# Optimal opening in a stress liner for a channel at given depth

Dear colleague,

I model your planar silicon n-channel device under a tensile SiN liner as an isotropic elastic half-space with a traction-free opening. In this model, at fixed edge force, the half-opening that gives the largest mid-opening stress $\sigma_{xx}$ at channel depth $z$ is $a=\sqrt3\,z$. The stress along the channel is

$$\sigma_{xx}(0,z)=\frac{4F}{\pi}\,\frac{a^3}{(a^2+z^2)^2},\qquad \max_a\sigma_{xx}(0,z)=\frac{3\sqrt3}{4\pi}\,\frac{F}{z}.$$

Here $2a$ is the opening and $F$ is the liner's edge force per unit width. I derive this twice, first from the field of a line force and then from Fourier modes.

## Conventions and load

Let $x$ run along the channel, $y$ along the device width and $z$ into the silicon. The liner lies on the plane $z=0$, and the middle of the opening is $x=0$. Tension is positive. The deformation is plane strain in the $xz$ plane, and all stresses are those added by the liner.

Let $N(x)$ be the membrane force in the liner per unit width. A short piece of liner between $x$ and $x+dx$ is pulled by $N(x+dx)$ on its right and by $-N(x)$ on its left. The silicon must supply the balance, so the liner exerts on the silicon the tangential traction

$$q(x)=\frac{dN}{dx}.$$

Take $N=F$ for $|x|>a$ and $N=0$ in the opening. For a liner of thickness $t$ and uniform stress $\sigma_f$, this means $F=\sigma_f t$. Then

$$q(x)=F\,[\delta(x-a)-\delta(x+a)].$$

The right edge pulls the silicon to the right, and the left edge pulls it to the left. Both forces point away from the opening and stretch the silicon between them. The normal traction on $z=0$ is taken as zero. The outward normal of the silicon is $-\hat z$, so the boundary conditions are

$$\sigma_{xz}(x,0)=-q(x),\qquad \sigma_{zz}(x,0)=0.$$

## First derivation: two line forces

**One force.** Put a line force $P$ per unit width, directed along $+x$, at the origin. Use polar coordinates $x=r\cos\theta$, $z=r\sin\theta$ with $0\le\theta\le\pi$, and try a purely radial stress:

$$\sigma_{rr}=-\frac{K\cos\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0.$$

Radial equilibrium without body force reduces to

$$\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}}{r}=\frac{K\cos\theta}{r^2}-\frac{K\cos\theta}{r^2}=0.$$

The angular equation holds term by term. Compatibility in a homogeneous isotropic solid requires $\nabla^2(\sigma_{rr}+\sigma_{\theta\theta})=0$, and it is met because $\cos\theta/r$ is harmonic for $r>0$. The surface rays $\theta=0$ and $\theta=\pi$ carry no traction.

The constant $K$ follows from the balance of forces on a half-disc of radius $r$ around the origin:

$$P+\int_0^\pi \sigma_{rr}\cos\theta\;r\,d\theta=P-\frac{\pi K}{2}=0,\qquad K=\frac{2P}{\pi}.$$

The $z$ component of the force on the arc is proportional to $\int_0^\pi\sin\theta\cos\theta\,d\theta=0$. The moment about the origin vanishes because the tractions are radial. Projection onto $x$ gives

$$\sigma_{xx}=\sigma_{rr}\cos^2\theta=-\frac{2P}{\pi}\,\frac{x^3}{(x^2+z^2)^2}.$$

The stress is compressive ahead of the force and tensile behind it.

**Two forces.** The middle of the opening lies at relative coordinate $-a$ from the right edge, where $P=F$. It lies at $+a$ from the left edge, where $P=-F$. Each edge therefore contributes

$$+\frac{2F}{\pi}\,\frac{a^3}{(a^2+z^2)^2},$$

and their sum is the stress stated at the start.

**The optimum.** At fixed $z$ and $F$,

$$\frac{\partial\sigma_{xx}}{\partial a}=\frac{4F}{\pi}\,\frac{3a^2(a^2+z^2)-4a^4}{(a^2+z^2)^3}=\frac{4F}{\pi}\,\frac{a^2(3z^2-a^2)}{(a^2+z^2)^3}.$$

The slope is positive for $0<a<\sqrt3\,z$ and negative for $a>\sqrt3\,z$. Hence $a=\sqrt3\,z$ is the global maximum. There $a^3=3\sqrt3\,z^3$ and $(a^2+z^2)^2=16z^4$, which gives

$$\sigma_{xx}=\frac{4F}{\pi}\,\frac{3\sqrt3}{16\,z}=\frac{3\sqrt3}{4\pi}\,\frac{F}{z}.$$

## Second derivation: Fourier modes

This route starts again from the traction $q(x)$ and makes no use of the radial field.

**The load.** The two opposite delta functions form an odd function of $x$, with the sine representation

$$q(x)=\int_0^\infty q_k\sin(kx)\,dk,\qquad q_k=\frac{2F}{\pi}\sin(ka).$$

**One mode.** Introduce the Airy function $\phi$ through

$$\sigma_{xx}=\partial_z^2\phi,\qquad \sigma_{zz}=\partial_x^2\phi,\qquad \sigma_{xz}=-\partial_x\partial_z\phi.$$

Equilibrium then holds identically, and compatibility becomes $\nabla^4\phi=0$. For wavenumber $k>0$, the solutions that decay with depth and have the required symmetry are

$$\phi_k=(A+Bz)\,e^{-kz}\cos(kx).$$

The condition $\sigma_{zz}=0$ at $z=0$ gives $A=0$. The shear stress is then

$$\sigma_{xz}=kB(1-kz)\,e^{-kz}\sin(kx).$$

At the surface it must equal $-q_k\sin(kx)$, so $B=-q_k/k$. Two derivatives with respect to $z$ yield

$$\sigma_{xx}=q_k\,(2-kz)\,e^{-kz}\cos(kx).$$

**The sum over modes.** At $x=0$,

$$\sigma_{xx}(0,z)=\frac{2F}{\pi}\int_0^\infty(2-kz)\sin(ka)\,e^{-kz}\,dk.$$

The first integral needed is

$$J(z)=\int_0^\infty\sin(ka)\,e^{-kz}\,dk=\operatorname{Im}\frac{1}{z-ia}=\frac{a}{a^2+z^2}.$$

The second is

$$\int_0^\infty k\sin(ka)\,e^{-kz}\,dk=-\frac{dJ}{dz}=\frac{2az}{(a^2+z^2)^2}.$$

Together they give

$$\sigma_{xx}(0,z)=\frac{2F}{\pi}\left[\frac{2a}{a^2+z^2}-\frac{2az^2}{(a^2+z^2)^2}\right]=\frac{4F}{\pi}\,\frac{a^3}{(a^2+z^2)^2}.$$

**The optimum without a derivative.** Write $a=z\tan\beta$, where $\beta$ is the angle between the vertical and the line from the channel point to an edge. Then

$$\sigma_{xx}(0,z)=\frac{4F}{\pi z}\,\sin^3\beta\,\cos\beta.$$

With $s=\sin^2\beta$, the square of the angular factor is $s^3(1-s)$. The four non-negative numbers $s/3,\ s/3,\ s/3,\ 1-s$ add up to 1. By the inequality of arithmetic and geometric means, their product is at most $1/4^4$, so

$$s^3(1-s)\le\frac{3^3}{4^4},\qquad \sin^3\beta\cos\beta\le\frac{3\sqrt3}{16}.$$

Equality requires $s/3=1-s$, hence $s=3/4$, $\tan\beta=\sqrt3$ and $\beta=\pi/3$. This is the same opening and the same peak stress.

## What each route assumes

Both routes share these premises:

- The silicon is replaced by a homogeneous, isotropic, linearly elastic half-space in plane strain, with small strains and no body force.
- The surface is flat, and the opening is free of traction. The gate stack therefore transmits no load in this model.
- The liner exerts no normal traction. Its membrane force is $F$ right up to the edges, and its outer ends are at infinity.
- $F$ is held fixed while $a$ is varied.

The first route also assumes that each edge load is a pure line force, without a couple or higher multipole, and that its stress field decays at infinity. It then needs superposition of two such fields.

The second route assumes that the load can be written as a superposition of sine waves, in the sense of distributions, and that each mode decays with depth. For $z>0$ the factor $e^{-kz}$ makes the integrals converge.

Elastic constants appear in neither result, because tractions are prescribed on an isotropic body. Isotropy itself is a real restriction here. A cubic crystal is elastically isotropic if $2C_{44}/(C_{11}-C_{12})=1$. The compiled silicon values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give 1.56 for this ratio. The stresses below therefore belong to the isotropic model, not to crystalline silicon.

## Numbers for a model device

Assume a liner stress of 1.5 GPa, a liner thickness of 10 nm and a channel depth of 20 nm below the liner plane. The edge force is $F=$ 15 N/m. The optimal full opening is 69.3 nm, and the peak stress is 310 MPa. Halving or doubling the opening gives:

| Opening relative to optimum | Full opening (nm) | $\sigma_{xx}$ (MPa) |
|---|---|---|
| 1/2 | 34.6 | 203 |
| 1 | 69.3 | 310 |
| 2 | 139 | 235 |

For an opening $u$ times the optimal one, the stress relative to its peak is

$$\rho(u)=\frac{16u^3}{(1+3u^2)^2},\qquad \rho(u)=1-\frac34(u-1)^2+\dots$$

The loss is of second order in the width error. In the model, an opening 10 % too wide costs 0.66 % of the peak stress.

The plot below shows $\sigma_{xx}(0,z)$ against the full opening for channel depths of 10, 20 and 40 nm, with the edge force held at $F=$ 15 N/m. Each doubling of the depth doubles the optimal opening and halves the peak stress. Around each peak, the stress falls off more steeply towards narrow openings than towards wide ones.

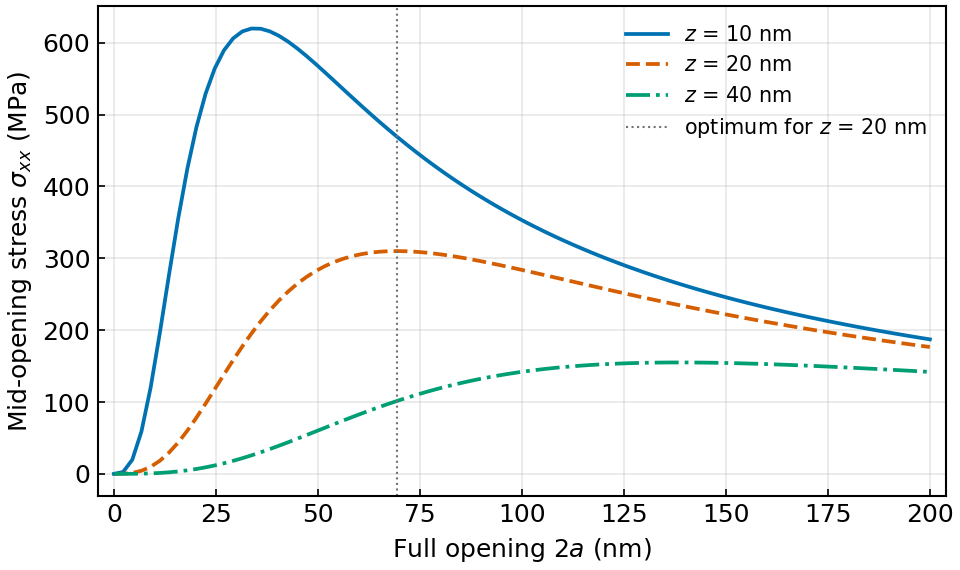

If you must err, err on the wide side. Comparing an opening too wide by a factor $u>1$ with one too narrow by the same factor gives

$$\sqrt{\frac{\rho(u)}{\rho(1/u)}}=\frac{u(u^2+3)}{1+3u^2}=1+\frac{(u-1)^3}{1+3u^2}>1.$$

## Two consequences for your layout

First, the stress at mid-opening also has a vertical component. In the radial field, $\sigma_{zz}=\sigma_{rr}\sin^2\theta$, and the two edges add to

$$\sigma_{zz}(0,z)=\frac{4F}{\pi}\,\frac{az^2}{(a^2+z^2)^2}.$$

At the optimum this is one third of $\sigma_{xx}$, since $z^2/a^2=1/3$. The shear stresses of the two edges cancel at $x=0$. The opening found here maximises $\sigma_{xx}$; a target that weights $\sigma_{zz}$ as well calls for its own maximisation.

Second, the peak value remains an upper bound when the edge force is spread out. Let $N(x)$ be even and rise monotonically from zero at $x=0$ to $F$ far away. Each pair of strips at $\pm x'$ then acts as an opening of half-width $x'$ with edge force $N'(x')\,dx'$. Since $N'\ge0$,

$$\sigma_{xx}(0,z)=\int_0^\infty N'(x')\,\frac{4x'^3}{\pi(x'^2+z^2)^2}\,dx'\le\frac{3\sqrt3}{4\pi z}\int_0^\infty N'(x')\,dx'=\frac{3\sqrt3}{4\pi}\,\frac{F}{z}.$$

Under the remaining shared premises, a gradual edge cannot beat a sharp edge placed at $\sqrt3\,z$.